The wrong attempt

Lecturer: When a uniformly distributed proximity error adds to an independent Gaussian overlay error, replacing it by a Gaussian of the same variance overstates the failure probability at large margins, by a factor that grows without bound as the margin is widened. Your attempt makes that replacement, and its answer is wrong. State the model first, so that the wrong calculation and the mended one start from the same premises.

Student: An edge is printed by an extreme-ultraviolet (EUV) exposure and has to keep clear of a feature in the layer beneath. Its placement error is X = U + V, measured on the wafer along the normal to the edge and counted positive toward that feature. U is the proximity error left after mask correction. It lies within ±b, with b = 1 nm, and I assume it uniformly distributed on [−b, b] over the edges of the layout. V is the overlay error. I assume it Gaussian, with zero mean and standard deviation s, and independent of U. The edge fails if X exceeds the margin M.

Lecturer: Then P = Prob(X > M) is a one-sided probability, for one edge drawn at random from the layout together with one draw of the overlay error. Fix the numbers and the notation.

Student: I take an assumed deviation s = 0.5 nm, an assumed margin M = 4 nm and an assumed target p₀ = 1 × 10⁻¹⁰, which P must not exceed. These define a model process, and the numbers that follow belong to that model. I write ∫[a, c] for an integral from a to c. The standard normal density and its upper tail are

φ(u) = exp(−u²/2)/√(2π),   Q(u) = ∫[u, ∞] φ(v) dv.

Thus Q′ = −φ, and Q is strictly decreasing. The attempt that you call wrong has four lines.

(A1) U has zero mean and variance τ² = (1/(2b)) ∫[−b, b] x² dx = b²/3.

(A2) Variances of independent errors add, so X has variance σ² = s² + b²/3, and σ = 0.764 nm.

(A3) Replace U by a Gaussian of variance b²/3. Then X is Gaussian, and the failure probability is P_w = Q(z), with z = M/σ.

(A4) With z = 5.24, the result is P_w = 8.15 × 10⁻⁸. (Wrong.)

Lecturer: The subscript w marks that result as wrong. What would you conclude from it?

Student: That the process misses its target by a factor of 815. Define z₀ by Q(z₀) = p₀, which gives z₀ = 6.36. To meet the target I would have to widen the margin to z₀σ = 4.86 nm. If the margin has to stay, I would have to cut the overlay deviation to √(M²/z₀² − b²/3) = 0.249 nm. My mean is right and my variance is right, so I see no reason yet to withdraw either demand.

The symptom

Lecturer: Compare your layout with the worst one that the bound on U permits, in which every edge has U = +b. An edge of that layout fails when V > M − b. What is its failure probability?

Student: V is Gaussian by assumption, so it is Q((M − b)/s). The argument is 6, and the probability is 9.87 × 10⁻¹⁰.

Lecturer: Call that value P_c, the ceiling. In the original layout U ≤ b, so U + V > M implies V > M − b. An event cannot be more probable than an event that it implies, and therefore

P ≤ P_c = Q((M − b)/s).   (1)

Your answer is 82.6 times the ceiling. It says that a mask with its errors spread over the permitted interval fails more often than a mask with every edge at the bad end of that interval.

Student: But the second mask has no spread in U at all. Its total error has deviation s, and mine has the larger deviation σ. A wider distribution can have the heavier tail even if its mean is smaller.

Lecturer: Two Gaussians can behave that way, but U + V and b + V cannot. Give both masks the same draw of V and compare them edge by edge. Each edge of the first mask lies at or behind the corresponding edge of the second, so each failure of the first is a failure of the second. The extra variance of the first mask comes from edges that have been moved away from the failure boundary, and moving them there adds no failures.

Student: Then perhaps I have picked an unlucky set of numbers.

Lecturer: We can find all the margins at which it happens. Since Q is strictly decreasing, P_w > P_c is equivalent to M/σ < (M − b)/s. Multiply by σs and use σ > s. The condition becomes

M > M* = bσ/(σ − s).   (2)

For any positive b and s this threshold is finite, so your formula breaks the ceiling at every sufficiently large margin. Here M* = 2.90 nm, and your margin lies beyond it.

There is a second form of the same symptom. Let the overlay error vanish, s → 0, while M stays above b. Then X = U cannot reach the margin, and the failure probability is zero. Your formula tends to Q(√3 M/b) = 2.13 × 10⁻¹², so it predicts failures in a process that cannot produce any.

The faulty line

Student: I accept that the answer is impossible. But (A1) is an elementary integral, and (A2) needs nothing beyond independence and finite variances.

Lecturer: Both are correct, and (A4) is correct arithmetic on (A3). The faulty line is (A3). It passes from the variance of X to the whole distribution of X, and a variance does not determine a distribution.

Student: Doesn't the central limit theorem supply that step? X is a sum of independent errors.

Lecturer: For independent, identically distributed terms of finite variance, the theorem gives the limiting distribution of the standardized sum as the number of terms goes to infinity. Here there are two terms, with different distributions, and no such limit is taken. We can also show directly that X is not Gaussian. Write ⟨…⟩ for a mean. The odd moments of U and V vanish, ⟨U⁴⟩ = b⁴/5 and ⟨V⁴⟩ = 3s⁴, so independence gives

⟨X⁴⟩ = b⁴/5 + 6(b²/3)s² + 3s⁴ = 3σ⁴ − 2b⁴/15.   (3)

A Gaussian of zero mean and variance σ² has the fourth moment 3σ⁴, which is different for any positive b.

Student: The deficit is 13.1 percent of the Gaussian value. How does a mismatch of that size turn into a factor of 82.6 or more?

Lecturer: A moment averages over all edges, whereas P counts the failing ones. Ask which edges fail in your calculation. Let x be the value of your Gaussian substitute for U. To land at X = M, an edge needs the overlay error M − x. The joint density of those two values is proportional to exp(−x²/(2τ²) − (M − x)²/(2s²)). Complete the square, using σ² = s² + τ²:

x²/τ² + (M − x)²/s² = M²/σ² + (x − x₀)²/ω²,

x₀ = Mτ²/σ²,   ω = τs/σ.   (4)

Among the edges that land on the margin, the substitute error is therefore Gaussian with mean x₀ and deviation ω. Evaluate them.

Student: I get x₀ = 2.29 nm and ω = 0.378 nm. So the typical edge on my failure boundary has a proximity error of more than twice b, although I began by assuming that none exceeds b.

Lecturer: That is the fault in (A3). The substitute puts a fraction Q(b/τ) = Q(√3) = 4.16 percent of all edges above +b. Their contribution to your failure probability is

∫[b, ∞] (1/τ) φ(x/τ) Q((M − x)/s) dx,

and numerical integration shows this to be 99.98 percent of P_w. Nearly all the failures that you counted belong to edges that the model excludes.

The mended derivation

Student: Then I have to keep the uniform distribution. For a fixed value U = x, the edge fails when V > M − x. By independence V keeps its Gaussian distribution under that condition, so the conditional probability is Q((M − x)/s). Averaging with the density 1/(2b) gives

P = (1/(2b)) ∫[−b, b] Q((M − x)/s) dx.   (5)

Lecturer: Now substitute u = (M − x)/s, so that dx = −s du. The end x = b goes to u₁ = (M − b)/s, and the end x = −b goes to u₂ = (M + b)/s. The minus sign restores the order of the limits:

P = (s/(2b)) ∫[u₁, u₂] Q(u) du.

To do this integral, define

G(u) = φ(u) − u Q(u).   (6)

Differentiate it, using φ′ = −uφ and Q′ = −φ.

Student: G′ = −uφ − Q + uφ = −Q. So −G is an antiderivative of Q, and

P = (s/(2b)) [G((M − b)/s) − G((M + b)/s)].   (7)

G is decreasing and u₁ < u₂, so the bracket is positive. But you rejected my formula because of a bound and a limit, and this one should face the same tests.

Lecturer: Since u₂ − u₁ = 2b/s, formula (7) is the mean of Q over the interval from u₁ to u₂. The mean of a decreasing function lies between its end values, so Q(u₂) < P < Q(u₁), and the ceiling (1) is respected at every margin. As b → 0 the interval shrinks to the point M/s, and P tends to Q(M/s), the result for overlay alone.

For s → 0, take a fixed length y and write sG(y/s) = sφ(y/s) − yQ(y/s). This tends to zero for positive y and to −y for negative y. Hence P tends to zero for M > b, as required. For −b < M < b it tends to (b − M)/(2b), which is the fraction of the uniform interval lying above M.

Student: There is also the symmetry of X, which demands P = 1/2 at M = 0. From Q(−u) = 1 − Q(u) I get G(−u) = G(u) + u. At M = 0 the bracket in (7) is then G(−b/s) − G(b/s) = b/s, and P = 1/2. That confirms the prefactor. Still, (7) is built from Gaussian functions. Why does it fall off so differently from Q(M/σ)?

Lecturer: We can read that off from bounds on Q and G. The integral of vφ(v) from u to ∞ is φ(u), so (6) is the same as G(u) = ∫[u, ∞] (v − u) φ(v) dv. Put v = u + w here and in the definition of Q:

Q(u) = φ(u) ∫[0, ∞] exp(−uw − w²/2) dw,

G(u) = φ(u) ∫[0, ∞] w exp(−uw − w²/2) dw.

For positive w the factor exp(−w²/2) lies between 1 − w²/2 and 1. Integrating with each of these in its place gives, for u > 0,

(1 − 1/u²) φ(u)/u < Q(u) < φ(u)/u,

(1 − 3/u²) φ(u)/u² < G(u) < φ(u)/u².   (8)

The integral that multiplies φ(u) in G decreases as u grows. The ratio G(u₂)/G(u₁) is therefore smaller than φ(u₂)/φ(u₁) = exp(−2bM/s²). Call this last quantity ε; in our setting ε = 1.27 × 10⁻¹⁴. For M > b it follows that

(1 − 3/u₁² − ε) P_a < P < P_a,

P_a = (s/(2b)) φ(u₁)/u₁² = s³ exp(−(M − b)²/(2s²)) / [2b √(2π) (M − b)²].   (9)

As M grows at fixed b and s, the ratio P/P_a tends to 1.

Student: So the exponent of the far tail is −(M − b)²/(2s²), and mine was −M²/(2σ²). The bounded error shifts the tail by b and leaves its width at s. I left the tail unshifted and widened it to σ.

Lecturer: Yes, and the prefactor carries information too. By (8), the ceiling approaches φ(u₁)/u₁ at large u₁. Dividing P_a by that gives

P/P_c ≈ δ/(2b),   δ = s²/(M − b).   (10)

In the far tail, then, P is the ceiling multiplied by the fraction of edges whose proximity error lies within δ of +b. Here δ = 0.0833 nm and δ/(2b) = 0.0417, while (7) and (1) give P/P_c = 0.0396.

The size of the error

Student: In our setting u₁ = 6 and u₂ = 10. Then G(u₁) = 1.56 × 10⁻¹⁰ and G(u₂) = 7.47 × 10⁻²⁵, and the prefactor s/(2b) is 0.25. Formula (7) gives

P = 3.91 × 10⁻¹¹,

and the upper bound in (9) is P_a = 4.22 × 10⁻¹¹. My answer of 8.15 × 10⁻⁸ was too large by a factor of 2090.

Lecturer: And the verdict reverses. The mended probability is 0.391 times the target, so the model process passes. The ceiling could not have settled that, because it is 9.87 times the target. It suffices to expose the slip, but the decision needs (7).

The origin of the factor follows from (8) and (9). Dividing φ(z)/z by P_a gives the far-tail form

P_w/P ≈ [2b u₁²/(sz)] exp((u₁² − z²)/2).   (11)

The bracket is 27.5 and the exponential is 72.7, with the product 2000. The exponent is a quadratic in M whose leading coefficient, (1/s² − 1/σ²)/2, is positive, and the bracket also grows at large M. The factor of error therefore increases without bound as the margin is widened.

Student: At least I erred on the safe side. Could I keep my formula as an upper estimate?

Lecturer: For M > M* it is one, since P_w > P_c ≥ P there. But in that range the ceiling is a tighter upper estimate, and it too takes a single value of Q. At smaller margins your formula can err in either direction. Keep b and s fixed and vary M:

M = 0.5 nm:  P = 0.271,  P_w = 0.256,  P_w/P = 0.947

M = 1 nm:  P = 0.0997,  P_w = 0.0952,  P_w/P = 0.955

M = 2 nm:  P = 0.00212,  P_w = 0.00441,  P_w/P = 2.08

M = 3 nm:  P = 1.79 × 10⁻⁶,  P_w = 4.28 × 10⁻⁵,  P_w/P = 24.0

M = 4 nm:  P = 3.91 × 10⁻¹¹,  P_w = 8.15 × 10⁻⁸,  P_w/P = 2090

M = 5 nm:  P = 1.89 × 10⁻¹⁷,  P_w = 2.94 × 10⁻¹¹,  P_w/P = 1.56 × 10⁶

In the first two rows your formula underestimates the failure probability. The two curves cross at M = 1.18 nm. In the third row your value is already more than twice the true one, although that margin is below M*, so staying under the ceiling does not make a value right.

How far do the two formulas part as the margin is widened? The plot shows P, P_w and the ceiling P_c against M on a logarithmic probability scale, with b = 1 nm and s = 0.5 nm held fixed. P stays below the ceiling throughout, whereas P_w, close to P at small margins, crosses the ceiling at M* = 2.90 nm, lies ever farther above both curves from there on, and is the last to reach the target p₀.

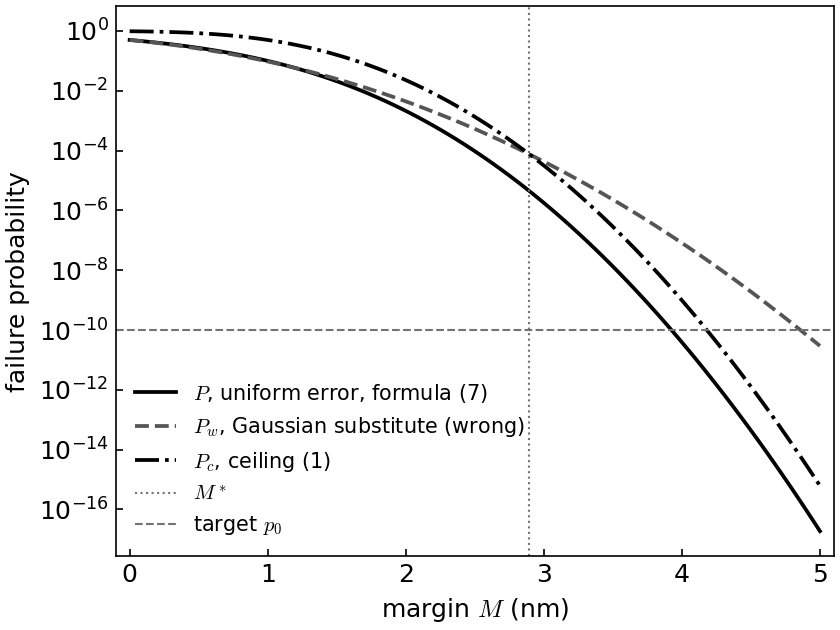

Student: In the first two rows the two formulas agree to better than a tenth. A comparison confined to those margins would have shown me nothing of the error in the last rows. Yet a steep tail also means that a large factor in probability corresponds to a modest change in length. How much margin have I actually wasted?

Lecturer: By (5), P decreases as M increases, so the equation P = p₀ has a single root. Solving it numerically with (7) gives a required margin of 3.92 nm. You asked for 4.86 nm. The excess is 0.934 nm, or 23.8 percent of the margin needed, and that is nearly the whole half-width b. Even the layout with every edge at +b needs no more than b + z₀s = 4.18 nm, which is less than you demanded.

Student: And if I hold the margin at 4 nm and ask what overlay is allowed?

Lecturer: For M > b, each argument (M − x)/s in (5) is positive and falls as s increases, so P increases with s. The largest allowed deviation is the root of P = p₀, which is s = 0.513 nm. Your demand was 0.249 nm, too strict by a factor of 2.06. It would have required an improvement in overlay from a process that already meets its target.

Student: One objection remains. Both results depend on an assumed shape for U. If the residual of the mask correction is bounded but not uniform, why should I trust yours?

Lecturer: Separate the premises. The ceiling (1) uses the bound U ≤ b and the Gaussian distribution of V, so it holds for any distribution of U within that bound, and it rules out your answer for each of them. Formula (7) uses in addition that U is uniform and independent of V. With those premises, and V Gaussian with zero mean over its whole range, it holds for any positive b and s and any M. If an excursion beyond −M also counts as a failure, with M positive, the symmetry of X doubles both P and P_w and leaves their ratio unchanged. For the one-sided failure of our model, the probability is 3.91 × 10⁻¹¹, and the Gaussian substitute overstates it by a factor of 2090.